\section*{Coulomb-enhanced recombination of a Frenkel pair}

\subsection*{Model}
Premises: one vacancy and one interstitial with fixed, opposite charges $q_1,q_2$; an infinite isotropic continuum of permittivity $\varepsilon=\varepsilon_0\varepsilon_r$ at temperature $T$; no screening, no other sinks; SI units. The separation $r$ starts at $r_0$ and diffuses with constant relative diffusivity $D>0$. The pair recombines on first reaching $r_c<r_0$. Let $P$ be the probability of eventual recombination.

The pair energy defines the Onsager length $\ell$:
\begin{equation}
U(r)=-k_BT\,\frac{\ell}{r},\qquad \ell=\frac{|q_1q_2|}{4\pi\varepsilon k_BT}.
\end{equation}
The Einstein relation gives the radial drift $-DU'/k_BT=-D\ell/r^2$. As a function of starting separation, $P$ obeys the backward Kolmogorov equation
\begin{equation}
D\left[P''+\left(\frac{2}{r}-\frac{\ell}{r^2}\right)P'\right]=0,\qquad P(r_c)=1,\quad P(\infty)=0.
\end{equation}

\subsection*{Dimensional analysis and solution}
Among $D,\ell,r_0,r_c$, time enters through $D$ alone, so $D$ drops out. Three lengths leave two ratios:
\begin{equation}
x=\ell/r_0,\qquad y=\ell/r_c>x.
\end{equation}
One integration gives $P'\propto r^{-2}e^{-\ell/r}$; a second, with the boundary conditions, gives
\begin{equation}\label{eq:P}
P=\frac{1-e^{-x}}{1-e^{-y}}.
\end{equation}
For small arguments use $1-e^{-z}=z(1-z/2+\dots)$; for large $y$ use $1/(1-e^{-y})=1+e^{-y}+\dots$

\subsection*{Limits in charge, permittivity and temperature}
All three act through $\ell$.

Weak coupling, $y\ll1$:
\begin{equation}
P=\frac{r_c}{r_0}\left[1+\frac{y-x}{2}+O(y^2)\right].
\end{equation}
Attraction raises $P$ above the neutral value $r_c/r_0$.

Intermediate coupling, $x\ll1\ll y$:
\begin{equation}
P=\frac{\ell}{r_0}\left[1-\frac{x}{2}+e^{-y}+\dots\right].
\end{equation}
To leading order $P\propto|q_1q_2|/(\varepsilon Tr_0)$, independent of $r_c$.

Strong coupling, $x\gg1$:
\begin{equation}
1-P=\frac{e^{-x}-e^{-y}}{1-e^{-y}}=e^{-x}-e^{-y}+O(e^{-x-y}).
\end{equation}
If also $y-x\gg1$, survival follows an Arrhenius law at fixed $\varepsilon$, with activation energy $|U(r_0)|$.

\subsection*{Limits in the radii}
Small sink, $y\gg1$, any $x$:
\begin{equation}
P=(1-e^{-x})(1+e^{-y}+\dots).
\end{equation}
A point sink thus captures charged pairs but no neutral ones.

Distant start, $x\ll1$, any $y$:
\begin{equation}
P=\frac{a}{r_0}\left[1-\frac{x}{2}+O(x^2)\right],\qquad a=\frac{\ell}{1-e^{-y}}.
\end{equation}
The capture radius $a$ passes from $r_c(1+y/2+\dots)$ at small $y$ to $\ell(1+e^{-y}+\dots)$ at large $y$.

Near contact, $\delta=r_0/r_c-1\ll\min(1,1/y)$: expanding $x=y/(1+\delta)$ in \eqref{eq:P} gives
\begin{equation}
1-P=\frac{y\,\delta}{e^y-1}\left[1+\left(\frac{y}{2}-1\right)\delta+\dots\right].
\end{equation}

\subsection*{Crossovers}
The successive leading terms $r_c/r_0$, $\ell/r_0$ and $1$ meet at $\ell=r_c$ and $\ell=r_0$, that is, at $k_BT=|U(r_c)|$ and $k_BT=|U(r_0)|$. The intermediate regime therefore requires $r_0\gg r_c$. Setting $P=1/2$ gives the starting separation
\begin{equation}
r_{1/2}=\frac{\ell}{\ln[2/(1+e^{-y})]},
\end{equation}
which tends to $2r_c$ for $y\to0$ and to $\ell/\ln2$ for $y\to\infty$.

\subsection*{Numbers for GaN}
Take a gallium vacancy of charge number $-3$ and an interstitial of charge number $+1$ at 300 K. The static dielectric constant along $c$ is 10.4 (compiled value, Ioffe Institute), assumed here to hold in all directions. Assume $r_c$ = 0.5 nm and the starting separations tabulated; the results are this model's.

Then $\ell$ = 16.1 nm and $y$ = 32.1, so the sink is small.

\begin{center}
\begin{tabular}{ccccc}
$r_0$ (nm) & $x$ & $P$ & neutral $r_c/r_0$ & enhancement $Pr_0/r_c$\\
\hline
2 & 8.03 & 0.9997 & 0.2500 & 4.00\\
5 & 3.21 & 0.9598 & 0.1000 & 9.60\\
20 & 0.803 & 0.5522 & 0.0250 & 22.1\\
200 & 0.0803 & 0.0772 & 0.0025 & 30.9
\end{tabular}
\end{center}

The first row is strongly coupled: survival probability 3.2 × 10⁻⁴, activation energy 0.208 eV. The last is intermediate: $x(1-x/2)$ = 0.0771. As $r_0\to\infty$ the enhancement tends to $a/r_c$ = 32.1. Attraction moves $r_{1/2}$ from 1.0 nm to 23.2 nm. Doubling $r_c$ doubles the neutral probability but raises the charged one by the fraction $e^{-y/2}$ = 1.1 × 10⁻⁷.

The recombination probability $P$ is plotted against the assumed starting separation $r_0$ for this pair at 300 K, with the assumed $r_c$ = 0.5 nm held fixed. For the charged pair it stays near $1$ while $r_0\ll\ell$, bends over around $\ell$ = 16.1 nm, where the leading terms overestimate it most, and then approaches $\ell/r_0$. The neutral value $r_c/r_0$ falls from contact onward, so at large $r_0$ the charged and neutral curves run parallel, a factor $a/r_c$ = 32.1 apart.

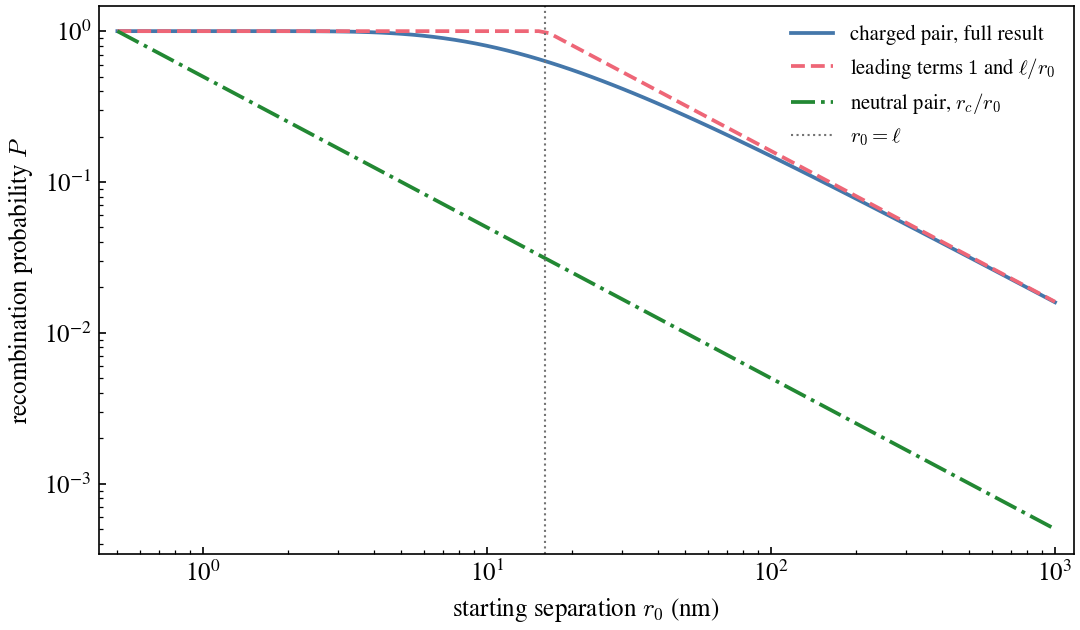

